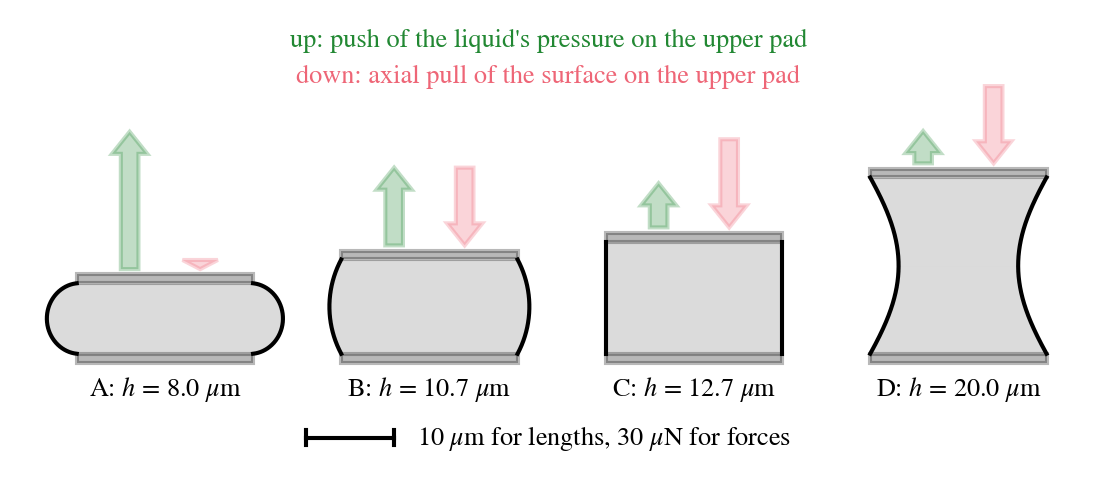

A drop of molten solder with fixed volume and surface tension $\gamma$ joins two pads of radius $a=10\ \mu$m. Its contact lines are pinned at the pad edges. With the model value $\gamma=0.48$ N/m, the natural force is $F_0=2\pi\gamma a\approx30\ \mu$N, one scale bar.

**Claim.** Let $\beta$ be the midplane radius divided by $a$, and let $s$ and $P$ be the surface's pull and the pressure's push on a pad, both in units of $F_0$. For $\beta\neq1$,

$$P=\frac{\beta-s}{\beta^2-1}.$$

**Proof.** Gravity is negligible: the Bond number is about $10^{-5}$. The excess pressure $p$ is therefore uniform, and every horizontal cut transmits the same axial force. At the pad this force is $s-P$, with $P=\pi a^2p/F_0$. At the midplane the surface is vertical, so the force is $\beta-\beta^2P$. Equate the two and solve for $P$. ∎

Since $s$ is the sine of the angle between surface and pad, $s\le1$. No red arrow can outgrow the bar, and the one that matches it belongs to the joint with vertical walls.

**Test on A.** The bulge is about 27 μm wide, so $\beta\approx1.34$. Dropping $s$ altogether gives

$$P\approx\frac{1.34}{1.34^2-1}\approx1.68,$$

or about 50 μN. Lay the bar along the green arrow: the estimate is slightly too long. The stub of a red arrow, $s\approx0.1$, accounts for the excess, which is about 8%.

**Test on D.** The neck gives $\beta\approx0.68$ and the red arrow $s\approx0.88$. Hence

$$P\approx\frac{0.68-0.88}{0.68^2-1}\approx0.37,$$

about 11 μN, to be checked against the green arrow.

**Scale.** Among these four joints, pressure alone gives the load to within 10% only in A. In B the two forces cancel, so neither can be dropped. In C and D the surface wins, but neglecting pressure would overestimate the net pull by a factor that the arrows give directly: red divided by the difference between red and green.